Gap of greatest brightness behind an isolated slit

1. Question and premises

In shadow printing a mask is held at a gap g from the plane to be exposed, with no lens between them. I want the gap at which the centre of the image of a single slit is brightest, and the intensity reached there. I take x across the slit, y along it and z along the light, with the mask at z = 0 and the receiving plane at z = g. My results hold under four premises.

(a) The illumination is a monochromatic plane wave of unit amplitude at normal incidence. The time factor is exp(−iωt), λ is the wavelength in the gap, and k = 2π/λ.

(b) The light is a scalar field U that obeys the Helmholtz equation ∇²U + k²U = 0 in a uniform, lossless gap. The receiving plane reflects nothing. The intensity is I = |U|², so the clear field, with no mask, has I = 1.

(c) The mask is thin and opaque, with one infinitely long slit of width w. Just behind it, U = 1 for |x| < w/2 and U = 0 elsewhere. Nothing depends on y.

(d) Propagation is paraxial: for a plane-wave component of transverse wavenumber q, I replace the axial wavenumber √(k² − q²) by its expansion to second order, k − q²/(2k).

2. From the wave equation to the Fresnel integral

I decompose the field at the mask into plane waves. By (c) its Fourier transform is

Ũ(q) = ∫ U(x, 0) exp(−iqx) dx = 2 sin(qw/2)/q.

Integrals without stated limits run over the whole real line. In the Helmholtz equation each component exp(iqx) has a z dependence exp(±iz√(k² − q²)). By (b) nothing comes back toward the mask, so I keep the plus sign and take the root to be positive imaginary for |q| > k, where the component decays. Adding the components gives

U(x, g) = (1/2π) ∫ Ũ(q) exp[iqx + ig√(k² − q²)] dq.   (1)

Now I apply (d) and write U = A exp(ikg), which leaves I = |A|². Each component of A is the component at the mask multiplied by exp[−igq²/(2k)]. By the convolution theorem, A is the mask field convolved with the kernel

h(x) = (1/2π) ∫ exp[iqx − igq²/(2k)] dq.

To evaluate it I use the Gaussian integral, valid for Re b > 0 with the principal square root,

(1/2π) ∫ exp(iqx − bq²) dq = exp[−x²/(4b)]/√(4πb).   (2)

I let b approach ig/(2k) = iλg/(4π) from the right half-plane. Then 4πb tends to iλg, and −x²/(4b) tends to iπx²/(λg). The convolution becomes

A(x, g) = [exp(−iπ/4)/√(λg)] ∫ from −w/2 to w/2 of exp[iπ(x′ − x)²/(λg)] dx′.   (3)

3. Reduction to one variable

I define the Fresnel integrals with the convention

F(u) = C(u) + iS(u) = ∫ from 0 to u of exp(iπt²/2) dt.

The integrand is even, so F is odd. In (3) I substitute t = (x′ − x)√[2/(λg)]. The exponent becomes iπt²/2, and dx′ = √(λg/2) dt turns the prefactor into exp(−iπ/4)/√2. The limits become −u − ξ and u − ξ, where

u = w/√(2λg),   ξ = x√[2/(λg)].

Using the oddness of F, I obtain

A = [exp(−iπ/4)/√2] [F(u + ξ) + F(u − ξ)].   (4)

At the centre ξ = 0 and the two terms are equal. The centre amplitude is A₀ = √2 exp(−iπ/4) F(u), and the centre intensity is

I₀(u) = 2|F(u)|² = 2[C(u)² + S(u)²].   (5)

Width, wavelength and gap enter through the single variable u. At fixed w and λ, the gap g = w²/(2λu²) runs once through all positive values as u does. Finding the brightest gap is therefore the same as maximising I₀ over u > 0. For wide gaps u is small, F(u) tends to u, and I₀ tends to 2u² = w²/(λg), which falls to zero.

4. The edge wave and a bound

For narrow gaps I need control of F at large u. Setting x = 0 in (2) and letting b approach −iπ/2 gives F(∞) = exp(iπ/4)/√2. I write F(u) = F(∞) − T(u), where the tail, with v = t², is

T(u) = ∫ from u² to ∞ of exp(iπv/2) dv/(2√v).

The integrand is analytic for Re v > 0. By Cauchy's theorem and Jordan's lemma I may turn the path onto the vertical line v = u² + 2is/π, with s from 0 to ∞. There dv = (2i/π) ds and exp(iπv/2) = exp(iπu²/2) exp(−s), so

T(u) = (i/π) exp(iπu²/2) J(u),

J(u) = ∫ from 0 to ∞ of exp(−s) (u² + 2is/π)^(−1/2) ds.

I insert this into A₀ and use −i exp(−iπ/4) = exp(−3iπ/4):

A₀ = 1 + (√2/π) J(u) exp[i(πu²/2 − 3π/4)].   (6)

The first term is the unobstructed wave. In the second, the phase πu²/2 equals k(w/2)²/(2g), which is k times the paraxial excess of the path from either edge to the centre over the straight path g. I therefore read the second term as the joint wave from the two edges.

Since |u² + 2is/π| ≥ u², and exp(−s) integrates to 1, I have |J| ≤ 1/u and |T| ≤ 1/(πu). The triangle inequality then gives

1/√2 − 1/(πu) ≤ |F(u)| ≤ 1/√2 + 1/(πu).   (7)

As the gap closes, u grows without limit and (7) forces I₀ to 1, the value in the geometrical shadow image. The upper bound also gives

I₀(u) ≤ [1 + √2/(πu)]² ≤ (1 + 1/π)² = 1.738   for u ≥ √2.   (8)

5. The condition for a stationary intensity

To differentiate (5) I introduce the product of exp(iπu²/2) with the complex conjugate of F:

G(u) = P(u) + iQ(u) = ∫ from 0 to u of exp[iπ(u² − t²)/2] dt.

Here P and Q are real, and |G| = |F|, so I₀ = 2(P² + Q²). With C′ = cos(πu²/2) and S′ = sin(πu²/2), differentiation of (5) gives

dI₀/du = 4[C cos(πu²/2) + S sin(πu²/2)] = 4P(u).   (9)

The centre intensity is thus stationary where

P(u) = ∫ from 0 to u of cos[π(u² − t²)/2] dt = 0.   (10)

In words, the contribution added at the edges by a slight increase of u is then in quadrature with the amplitude already collected, so it changes the modulus by nothing at first order.

Differentiating G, through both its upper limit and its integrand, I find

dG/du = 1 + iπuG,   and hence   dP/du = 1 − πuQ.   (11)

6. There is a single stationary point for 0 < u ≤ √2

I take three steps.

First, for 0 < u ≤ 1 the phase π(u² − t²)/2 in (10) lies between 0 and π/2. The cosine is positive inside the interval, so P > 0 and I₀ rises.

Second, at u = √2 I substitute t² = 2v and use cos(π − πv) = −cos(πv). I then fold the half v > 1/2 onto the half v < 1/2 by replacing v with 1 − v:

P(√2) = −(1/√2) ∫ from 0 to 1 of cos(πv) v^(−1/2) dv

= −(1/√2) ∫ from 0 to 1/2 of cos(πv) [v^(−1/2) − (1 − v)^(−1/2)] dv.

Both factors in the last integrand are positive inside the interval, so P(√2) < 0. By continuity P has a zero between 1 and √2.

Third, I show that it has no second zero there. For u ≤ √2 the phase in G lies between 0 and π, so Q > 0. At any zero of P this means Q = |F|. For u ≥ 1 the lower bound in (7) then gives

πuQ ≥ πu/√2 − 1 ≥ π/√2 − 1 > 1,

where the last inequality holds because π > 2√2. By (11), dP/du is negative at every zero in this interval. A continuous function cannot cross zero downward twice without meeting zero in between, and that intermediate zero could not have a negative slope. The zero is therefore unique. I call it uₘ. The intensity I₀ rises on 0 < u < uₘ and falls on uₘ < u ≤ √2.

7. Position and height of the peak

To compute uₘ I solve (11) by a power series with G(0) = 0. The first term is u. Matching powers shows that the coefficient of u^(2j+1) is iπ/(2j + 1) times that of u^(2j−1), so

G(u) = Σ over j ≥ 0 of (iπ)^j u^(2j+1)/(2j + 1)!!,

where (2j + 1)!! = 1·3·5···(2j + 1). The ratio test shows convergence for every u. The real part consists of the terms with even j, and after division by u condition (10) reads

1 − (πu²)²/(3·5) + (πu²)⁴/(3·5·7·9) − … = 0.

Solving this between 1 and √2, with the terms up to j = 40, and evaluating the Fresnel integrals at the root, I get

uₘ = 1.2094,   C(uₘ) = 0.7093,   S(uₘ) = 0.6305.

Equation (5) and the definition of u now give

Iₘ = I₀(uₘ) = 1.801,   gₘ = w²/(2uₘ²λ) = 0.3419 w²/λ.   (12)

This Iₘ exceeds the bound (8), so no point with u ≥ √2 reaches it. Together with section 6, that makes it the greatest centre intensity over all gaps. Its height is independent of w and λ, while its gap grows as the square of the width and inversely with the wavelength.

Equation (6) explains the position. If I replace J by the positive number 1/u, the edge wave is in phase with the unobstructed wave for the first time at πu²/2 = 3π/4. That is u² = 3/2, or g = w²/(3λ), which lies 2.5 percent below the gap in (12).

Compared with the Fresnel result (5), the estimate from (6) with J = 1/u follows the oscillations at narrow gaps closely, overshoots the main peak, and fails at wide gaps, where the true centre intensity falls toward zero. I plot both against the reduced gap gλ/w² = 1/(2u²), so the curves hold for any width and wavelength within the paraxial premise. The vertical line marks the brightest gap, gₘ = 0.3419 w²/λ, where (5) reaches 1.801 times the clear field.

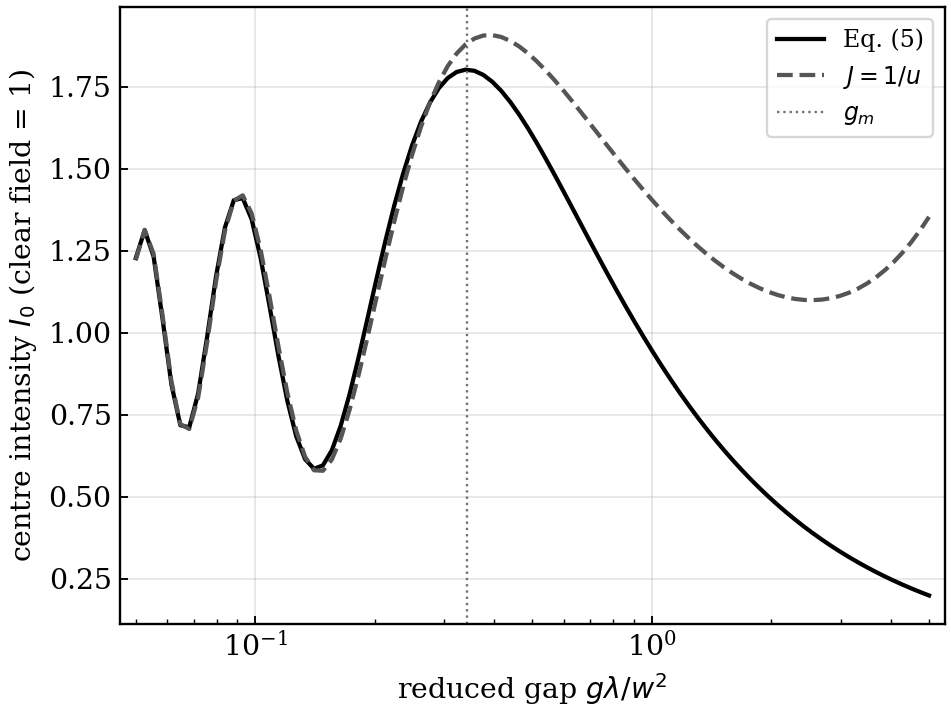

I can also rule out a brighter point off the axis. I have shown that |F| is greatest at ±uₘ, so (4) and the triangle inequality give, for every x and g,

I ≤ (1/2) [|F(u + ξ)| + |F(u − ξ)|]² ≤ 2|F(uₘ)|² = Iₘ.

Equality requires each of u + ξ and u − ξ to be uₘ or −uₘ. Their sum 2u is positive, so both equal uₘ, which means ξ = 0 and u = uₘ. The point x = 0, g = gₘ is thus the brightest point anywhere behind the mask.

The factor exp[−igq²/(2k)] has unit modulus, so by Parseval's theorem the integral of I over x equals w at every gap. The excess at the centre is therefore light moved from other parts of the image. At the geometrical edge x = w/2, where ξ = u, equation (4) gives

I(w/2, g) = |F(2u)|²/2 = I₀(2u)/4.   (13)

8. Sensitivity to the gap

At the peak P = 0 and Q = √(Iₘ/2). Equations (9) and (11) give the curvature

d²I₀/du² = −4[πuₘ√(Iₘ/2) − 1].

I put g = gₘ(1 + δ), so that u − uₘ = −uₘδ/2 to first order. Because the first derivative vanishes at the peak, Taylor's theorem gives, to second order in δ,

I₀ = Iₘ(1 − κδ²),   κ = uₘ²[πuₘ√(Iₘ/2) − 1]/(2Iₘ) = 1.06.   (14)

For a finite tolerance I solve I₀(u) = fIₘ with (5), where f < 1 is the fraction of the peak that I require. If fIₘ exceeds the bound (8), section 6 shows that there are two solutions, one on each side of uₘ. The gaps that meet the requirement then form a single interval around gₘ.

9. Numerical illustration: a slit over a display panel

I take a slit of width w = 5 µm, printed on a display panel with light of vacuum wavelength 405 nm. I assume a refractive index of 1 for the gap and treat the panel as nonreflecting, so the numbers are those of this model.

The length scale is w²/λ = 61.73 µm, and (12) gives

gₘ = 21.1 µm,

with a centre intensity of 1.80 times the clear field. At that gap the intensity under the geometrical edge of the slit is 0.340 times the clear field, by (13).

At half this gap, 10.6 µm, equation (5) gives a centre intensity of 0.789. At twice this gap, 42.2 µm, it gives 1.30. For f = 0.98 the required level is 1.765, which is above the bound (8). The centre stays at or above that level for gaps from 18.5 µm to 24.4 µm.

To measure the effect of premise (d) in this case, I return to (1), which does not use it. On the axis it reads

U(0, g) = (2/π) ∫ from 0 to ∞ of [sin(qw/2)/q] exp[ig√(k² − q²)] dq.

Numerical integration at g = gₘ, with the decaying components included, gives an intensity of 1.796, against the paraxial 1.801. At the gap of 21.1 µm the paraxial step thus changes the centre intensity by 0.29 percent.